# How the loss of a fibre-coupled microshutter responds to a change

A metal-coated shutter moves across an expanded beam between two single-mode fibres. The wavelength is $\lambda$ = 1550 nm, and the waist radius, taken at $1/e^2$ of the peak intensity, is $w$ = 50 µm. The shutter stands in the waist plane and covers the transverse coordinates $X<x$, so $x=0$ blocks half the beam and a larger $x$ blocks more. The operating point is $x$ = 20 µm.

**Question.** Does the loss rise or fall, and by how much, when we change the receiver, the edge position, the waist, the wavelength, the shutter plane, the fibre alignment or the opacity of the coating? Each change starts from the operating point.

## Premises

These hold unless a change replaces one of them.

- The light is monochromatic, scalar and paraxial, and both fibre modes are Gaussian.
- The shutter is a thin mask that multiplies the field by $t(X)$, with $t=0$ for $X<x$ and $t=1$ for $X>x$. Light reflected by the coating does not return.
- The optics are lossless and do not clip the beam.
- The fibres are matched: the receiving mode, traced backwards, coincides with the incident beam.

## The squared knife-edge law

The incident field, normalised to unit power, is $u(X)u(Y)$ with

$$u(X)=\left(\frac{2}{\pi w^2}\right)^{1/4}e^{-X^2/w^2}.$$

The mask does not depend on $Y$, so integrals over $Y$ give 1. The fraction of power passing the edge is

$$P(x,w)=\int_x^\infty |u|^2\,dX=\frac12\operatorname{erfc}\!\left(\frac{\sqrt2\,x}{w}\right).\tag{1}$$

Lossless propagation preserves the overlap of two fields, so the amplitude $a$ launched into the fibre can be evaluated just behind the shutter. With $v$ the receiving mode traced back to that plane,

$$a=\int_{-\infty}^{\infty}v^*\,t\,u\,dX,\qquad \eta=|a|^2,\tag{2}$$

where $\eta$ is the coupled fraction of power. For $v=u$ the integral is that of (1). The coupled *amplitude* equals the passed *power*, and

$$\eta=P^2.\tag{3}$$

The remainder $P(1-P)$ passes the edge but is orthogonal to the fibre mode. At $x=0$ we have $P=1/2$ and $\eta=1/4$: half blocking costs 6.02 dB in the fibre, against 3.01 dB in passed power.

Define the loss in decibels as $L=-10\log_{10}\eta=-K\ln|a|$, with $K=20/\ln 10$. A positive $\Delta L$ means less received light. Since $\partial P/\partial x=-u(x)^2$, the slope of the loss is

$$S=\frac{\partial L}{\partial x}=\frac{K}{P}\sqrt{\frac{2}{\pi}}\,\frac{e^{-2x^2/w^2}}{w}>0.\tag{4}$$

At the operating point $P$ = 0.212, $\eta$ = 0.0449, $L$ = 13.48 dB and $S$ = 0.475 dB/µm.

## 1. A large detector replaces the receiving fibre

**Reasoning.** A detector that collects all the passed light also receives the part $P(1-P)$, so the loss falls. The signal is $P$ instead of $P^2$, which halves the loss in decibels.

**Calculation.** The signal rises by the factor $1/P$ = 4.72, and $\Delta L=10\log_{10}P$ = -6.74 dB.

## 2. The edge advances by 1 µm

**Reasoning.** More light is blocked, so the loss rises. To first order in the step $\delta x$, the coupled power falls by twice the fraction by which the passed power falls, and $\Delta L\approx S\,\delta x$ = +0.475 dB.

**Calculation.** Equations (1) and (3) give

$$\Delta L=-K\ln\frac{P(x+\delta x,w)}{P(x,w)},$$

which is +0.480 dB.

## 3. Beam and receiving mode both widen to 55 µm

**Reasoning.** The modes stay matched, and $P$ depends on position and waist through the ratio $x/w$. Widening by a fraction $\varepsilon$ is therefore equivalent to moving the edge to $x/(1+\varepsilon)\approx x-\varepsilon x$:

$$\Delta L\approx-Sx\varepsilon.\tag{5}$$

For $x>0$ more of the beam's flank reaches past the edge, and the loss falls. With $\varepsilon$ = 0.10 the estimate is −0.950 dB.

**Calculation.** The full expression is

$$\Delta L=-K\ln\frac{P\big(x,(1+\varepsilon)w\big)}{P(x,w)},\tag{6}$$

which is −0.846 dB.

## 4. The wavelength rises to 1565 nm

**Reasoning.** Equation (3) contains no wavelength, so at fixed $w$ nothing changes. The waist, however, is set by the optics. Assume that each fibre end lies in the outer focal plane of a thin lens and the shutter in the common inner focal plane. Assume also that the focal length $f$ and the fibre mode radius $w_f$ are independent of wavelength. The Gaussian-beam transformation between focal planes gives

$$w=\frac{\lambda f}{\pi w_f}.$$

Both modes then widen by $\varepsilon=\delta\lambda/\lambda$, here 0.968 %. The loss of this model falls, and (5) estimates −0.0920 dB.

**Calculation.** Equation (6) gives −0.0909 dB.

## 5. The shutter moves 1 mm along the axis

**Reasoning.** At a distance $z$ from the waist the wavefront is curved. The receiving mode has the same curvature, so the phases cancel in $v^*u$ and (3) still holds, with the local radius

$$w(z)=w\sqrt{1+z^2/z_R^2},\qquad z_R=\pi w^2/\lambda.$$

Here $z_R$ = 5.07 mm. The beam is wider on either side of the waist, so the loss falls for either direction of travel. To lowest order $\varepsilon=z^2/(2z_R^2)$, and (5) estimates −0.185 dB.

**Calculation.** The local radius is 50.96 µm, and (6) with $1+\varepsilon=w(z)/w$ gives −0.179 dB.

## 6. The receiving mode shifts sideways by 5 µm

Let $v(X)=u(X-d)$, with $d$ measured in the shutter plane and positive towards the open side.

**Reasoning.** The product $v^*u$ is centred halfway between the two modes, so the shift acts like withdrawing the edge by $d/2$. The penalty for mismatch is even in $d$ and has no first-order term. Hence $\Delta L\approx-Sd/2$, which is −1.19 dB for a shift towards the open side. A small misalignment in that direction increases the coupled power.

**Calculation.** Inserting $X^2+(X-d)^2=2(X-d/2)^2+d^2/2$ in (2) gives

$$a=e^{-d^2/(2w^2)}\,P(x-d/2,w),$$

$$\Delta L=\frac{Kd^2}{2w^2}-K\ln\frac{P(x-d/2,w)}{P(x,w)}.$$

This is −1.11 dB towards the open side and +1.27 dB towards the covered side.

## 7. The coating leaks

Take a model coating with $t=\tau e^{i\varphi}$ for $X<x$, where $\varphi$ is the phase relative to the open path. The assumed amplitude transmission is $\tau$ = 0.01, a power transmission of 0.01 %.

**Reasoning.** The leaked and the passed field enter the same mode and interfere, so the effect is of first order in $\tau$ and its sign is set by $\cos\varphi$. The covered region contributes the amplitude $\tau e^{i\varphi}(1-P)$ beside $P$, giving

$$\Delta L\approx-K\tau\cos\varphi\,\frac{1-P}{P}.$$

The loss should fall by about 0.323 dB for $\varphi=0$ and rise by about as much for $\varphi=\pi$.

**Calculation.** Equation (2) gives $a=P+\tau e^{i\varphi}(1-P)$, so

$$\eta=P^2+2\tau P(1-P)\cos\varphi+\tau^2(1-P)^2.$$

For this model $\Delta L$ is −0.317 dB at $\varphi=0$ and +0.329 dB at $\varphi=\pi$. A large detector receives $P+\tau^2(1-P)$ at any phase. Its loss changes by −0.0016 dB, less than a hundredth of either fibre response in magnitude.

## The same changes at other edge positions

The table gives $\Delta L$ in dB from the full expressions.

| Change | $x$ = −20 µm | $x=0$ | $x$ = 20 µm |
|---|---|---|---|
| 1. Large detector | -1.034 | -3.010 | -6.740 |
| 2. Edge advanced | 0.131 | 0.282 | 0.480 |
| 3. Wider waist | 0.242 | 0 | -0.846 |
| 4. Longer wavelength | 0.025 | 0 | -0.091 |
| 5. Axial shift | 0.049 | 0 | -0.179 |
| 6. Mode shifted to the open side | -0.258 | -0.622 | -1.111 |
| 7. Leak with $\varphi=0$ | -0.023 | -0.086 | -0.317 |

Changes 3 to 5 act through the ratio $x/w$. They therefore reverse sign with $x$, and they leave the half-blocking loss at 6.02 dB.

A common zero at $x=0$ marks the curves of these three changes in the plot, which shows the full $\Delta L$ of changes 2 to 7 against the edge position, starting from $w$ = 50 µm and $\lambda$ = 1550 nm with the same steps as above. The other three curves keep their sign over the range shown: advancing the edge raises the loss, while the mode shift towards the open side and the leak with $\varphi=0$ lower it. Each of these responses grows in magnitude as more of the beam is blocked.

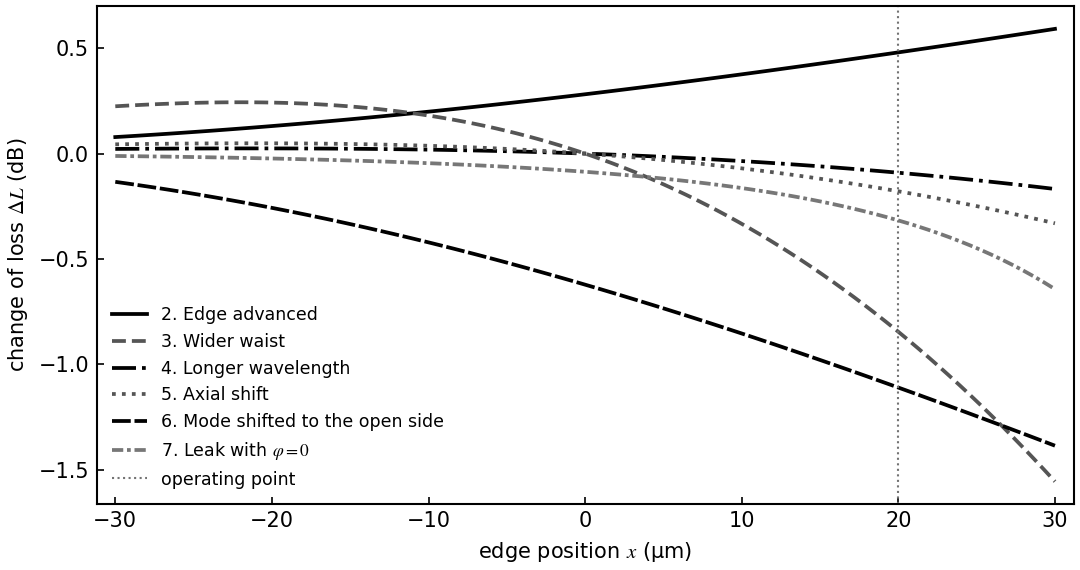

